# Step decay under exponentially distributed pad asperities: the two-site model

## Statement

Two sites of equal area, one raised by a step $h$ above the other, are polished by a rough pad whose asperity heights are exponentially distributed with decay length $s$. With $K$ the removal rate of a flat surface under the same mean pressure and $h_0$ the initial step,

$$\sinh\frac{h(t)}{2s}=e^{-Kt/s}\,\sinh\frac{h_0}{2s},\qquad \frac{h(t)}{s}=2\operatorname{arsinh}\!\left(e^{-Kt/s}\sinh\frac{h_0}{2s}\right).$$

This is the case $\rho=1/2$ of the law for a raised area fraction $\rho$, with $0<\rho<1$:

$$Kt=\rho\,(h_0-h)+s\ln\frac{1-e^{-h_0/s}}{1-e^{-h/s}} .$$

The step falls linearly at the rate $K/\rho$ while $e^{-h/s}\ll\rho$, and exponentially with time constant $s/K$ once $h\ll s$.

## Premises

- The pad's reference plane is flat and parallel to both sites. Its separation from the raised site is $d\ge 0$, and from the recessed site $d+h$.
- Asperity heights $z\ge 0$, measured from the reference plane towards the wafer, have the density $e^{-z/s}/s$. There are $\eta$ asperities per unit area, and pressures are averages over this distribution.
- Asperities act independently. One compressed by $\delta$ exerts a force $f(\delta)\ge 0$, the same function for all, with a finite and non-zero average over the distribution.
- Preston's law holds at each site: the removal rate is proportional to the local pressure, with one coefficient $k_P$ for both sites.
- The mean pressure $P$ is constant, so $K=k_PP$. The side walls are vertical, so the area fractions stay fixed. Oxide remains on both sites throughout.

## Proof for two sites

**Pressure.** An asperity touches a surface at separation $d$ if $z>d$, and is then compressed by $z-d$. With $u=z-d$,

$$p(d)=\eta\int_d^\infty \frac{e^{-z/s}}{s}\,f(z-d)\,dz=C\,e^{-d/s},\qquad C=\eta\int_0^\infty\frac{e^{-u/s}}{s}\,f(u)\,du .$$

The force law enters through the constant $C$ alone. The recessed site therefore carries $p_2=p_1e^{-h/s}$, where $p_1$ is the pressure on the raised site.

**Load sharing.** The mean pressure fixes $(p_1+p_2)/2=P$. Hence

$$p_1=\frac{2P}{1+e^{-h/s}},\qquad p_2=\frac{2P}{1+e^{h/s}},\qquad p_1-p_2=2P\tanh\frac{h}{2s}.$$

The constant $C$ has dropped out. It remains in the condition $d\ge0$, which requires $P\le C(1+e^{-h/s})/2$. The right-hand side is smallest at $h=h_0$, so $P\le C(1+e^{-h_0/s})/2$ suffices for the whole run.

**Step rate.** The step shrinks at the difference of the two removal rates:

$$\frac{dh}{dt}=-k_P(p_1-p_2)=-2k_PP\tanh\frac{h}{2s},\qquad k_PP=K.$$

**Integration.** By the chain rule,

$$\frac{d}{dt}\ln\sinh\frac{h}{2s}=\frac{1}{2s}\coth\frac{h}{2s}\,\frac{dh}{dt}=-\frac{K}{s}.$$

Thus the hyperbolic sine decays exponentially from its initial value, which proves the first formula.

## Comparison with the general law

For a raised fraction $\rho$, load sharing reads $\rho p_1+(1-\rho)p_2=P$, and the same steps give

$$\frac{dh}{dt}=-K\,\frac{1-e^{-h/s}}{\rho+(1-\rho)e^{-h/s}} .$$

The denominator equals $\rho(1-e^{-h/s})+e^{-h/s}$. Separating variables,

$$Kt=\int_h^{h_0}\left[\rho+\frac{e^{-x/s}}{1-e^{-x/s}}\right]dx ,$$

and the second term has the antiderivative $s\ln(1-e^{-x/s})$. This is the general law. Exponentiated, it becomes

$$F(h)=e^{-Kt/s}F(h_0),\qquad F(h)=e^{\rho h/s}\left(1-e^{-h/s}\right).$$

At $\rho=1/2$, $F(h)=2\sinh\frac{h}{2s}$, and the two-site solution is recovered.

**The two terms.** Let $\ell$ be the thickness lost by the recessed site. The raised site loses $\ell+h_0-h$. The area-weighted mean loss is $Kt$, so $\ell=Kt-\rho(h_0-h)$. The logarithmic term of the law is therefore the recess loss $\ell$.

**Deep steps.** The step rate falls short of $K/\rho$ by the fraction

$$\frac{e^{-h/s}}{\rho+(1-\rho)e^{-h/s}}\le\frac{e^{-h/s}}{\rho},$$

which vanishes for $h/s\to\infty$ at fixed $\rho$. 

**Shallow steps.** For $h/s\to0$ the numerator of the step rate tends to $h/s$ and the denominator to 1, so $dh/dt\to-Kh/s$ whatever the value of $\rho$. Since $F(h)\to h/s$, the late decay is

$$h\to s\,e^{\rho h_0/s}\left(1-e^{-h_0/s}\right)e^{-Kt/s}.$$

The density thus survives in the amplitude but not in the time constant. 

## Numbers

A model oxide step of $h_0=$ 500 nm meets a rough conditioned pad with $s=$ 5000 nm, so that $h_0/s=$ 0.100. A second pad, with an assumed $s=$ 50 nm, gives $h_0/s=$ 10. The flat-surface rate is an assumed $K=$ 3 nm/s for both, and the oxide is assumed thick enough to last through each run. The polishing depth $Kt$ needed to reach a step $h$ follows from the two-site solution as

$$Kt=s\left(\ln\sinh\frac{h_0}{2s}-\ln\sinh\frac{h}{2s}\right).$$

| Remaining step $h$ (nm) | $Kt$ (nm), $s=$ 5000 nm | $Kt$ (nm), $s=$ 50 nm |
|---|---|---|
| 400 | 1116.5 | 50.0 |
| 250 | 3467.3 | 125.3 |
| 50 | 11515.0 | 247.9 |

Reaching 50 nm takes 3838 s on the rough pad and 82.6 s on the second pad. The recessed site meanwhile loses 11290.0 nm and 22.9 nm, respectively. On the rough pad this loss exceeds the initial step itself; on the second pad it is smaller than the remaining step.

The rough pad works in the shallow regime from the start. The exponential law alone gives $Kt=s\ln(h_0/h)=$ 11512.9 nm for the last row, which is 2.06 nm less than the two-site value. For the second pad, the linear law alone gives $Kt=\rho\,(h_0-h)=$ 125.0 nm for the middle row, which is 0.336 nm less than the two-site value.

The general law shows what density changes. Going from $\rho=1/2$ to $\rho=1/4$ lowers $Kt$ by $(h_0-h)/4$ on either pad, which is 112.5 nm for the last row. That is 0.98 % of the polishing depth on the rough pad and 45 % on the second pad. In this model, the step decay on the rough pad is therefore less sensitive to pattern density, at the price of a larger loss from the recess.

The plot below shows the step rate of the general law, in units of $K$, against $h/s$ for raised fractions $\rho=1/4$, $1/2$ and $3/4$, with the starting points of the two pads marked at $h_0/s=$ 0.100 and 10. For deep steps the curves level off at separate values $1/\rho$, and for shallow steps they merge into the common line $h/s$. Each run moves leftwards from its mark, so the rough pad stays where the curves nearly coincide, while the second pad starts where they are well apart.

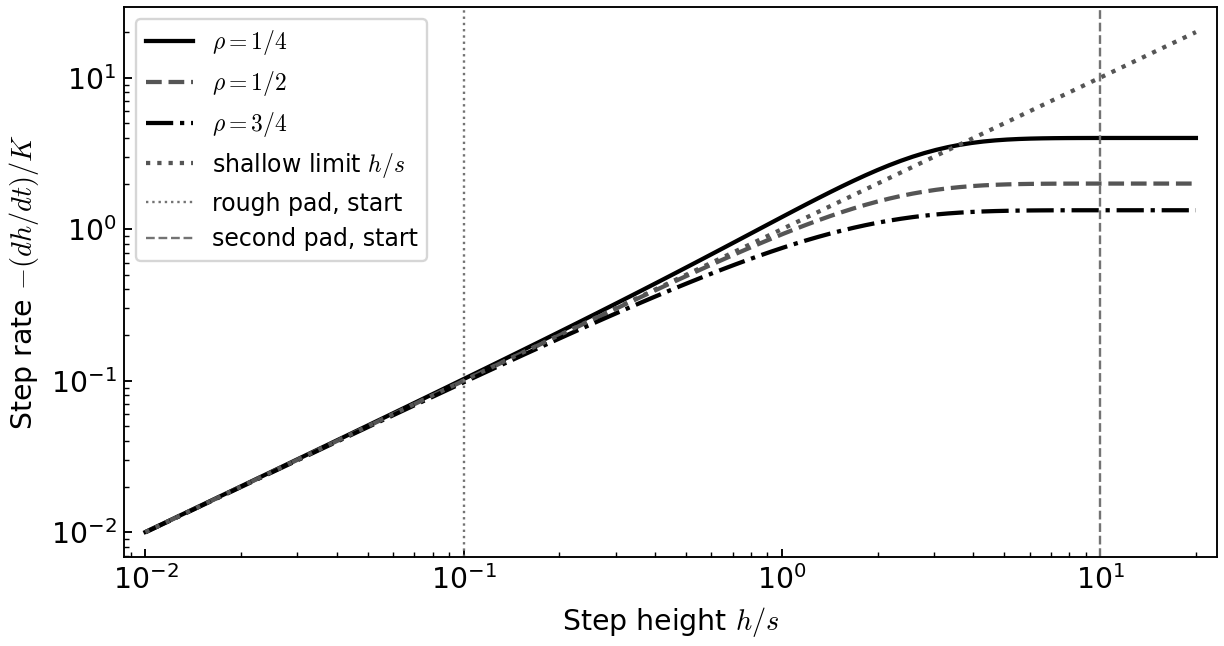

